**The need.** A quantum well is to serve as a field gauge between 20 and 50 kV/cm. The field shifts the transition energy of an electron-hole pair, and the user converts that shift into a field with one formula: shift proportional to $F^2L^4$, where $F$ is the field and $L$ the well width. Two conditions must hold over the whole range: the shift is at least 0.1 meV, so that it can be read, and the formula is off by no more than 1%. Which width should be grown?

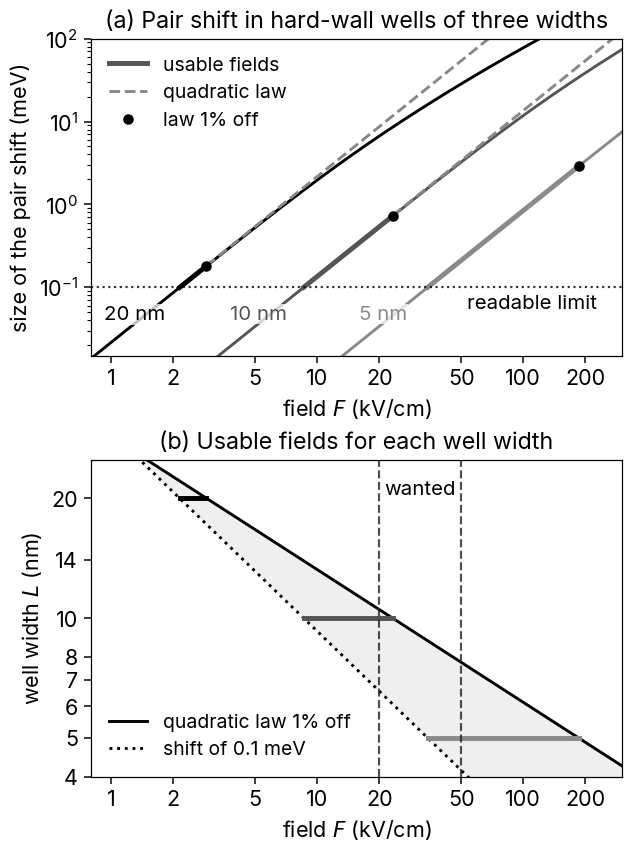

The curves are calculated for a model well with impenetrable walls, carrier masses of 0.07 and 0.40 free-electron masses, and no attraction between electron and hole.

**Step 1: test the drawn widths.** In panel (b), compare the 10 nm bar with the gap between the dashed lines. The bar is slightly longer, so on this logarithmic axis it spans a large enough ratio of fields, but it lies too far left. The 5 nm bar has length to spare and starts too late. The answer lies between them.

**Step 2: find the limits.** A suitable width is a horizontal line that stays in the grey area from one dashed line to the other. Both borders slope downwards, so two corners decide:

- Weak fields threaten readability. The dotted border at 20 kV/cm gives the smallest width.
- Strong fields threaten the formula. The solid border at 50 kV/cm gives the largest width.

Read both widths before going on.

**Step 3: choose.** Take $L = 7$ nm. The well could be about 0.4 nm narrower or 0.7 nm wider and still meet both conditions. For the reserve in field, follow the 7 nm line outwards to the two borders; it is more generous on the strong-field side.

**Why not a wider well, with its larger shift?** The readable limit moves as $F \propto L^{-2}$, but the 1% limit moves as $F \propto L^{-3}$. Doubling the width divides the first by 4 and the second by 8, which halves the ratio between the highest and lowest usable fields. Sensitivity is paid for in range, as the shrinking bars show.

**Step 4: specify the width measurement too.** The margin above says which wells will work, not how well their width must be known. At a given shift, the inferred field varies as $1/L^2$. An error of 0.1 nm in 7 nm is 1.4%, and it puts the field off by about 2.9%, more than the formula itself does anywhere in the range.

**Before growing it.** The 7 nm choice belongs to the hard-wall model. At 10 nm, ordinary barriers can roughly double the shift, and electron-hole attraction changes it by about a tenth. For a real symmetric well, calculate the shift with both included and replace the formula by $AF^2$, with $A$ fitted at weak field for each width. Redraw the borders where the calculated shift reaches 0.1 meV and where $AF^2$ is 1% off, then repeat the corner test.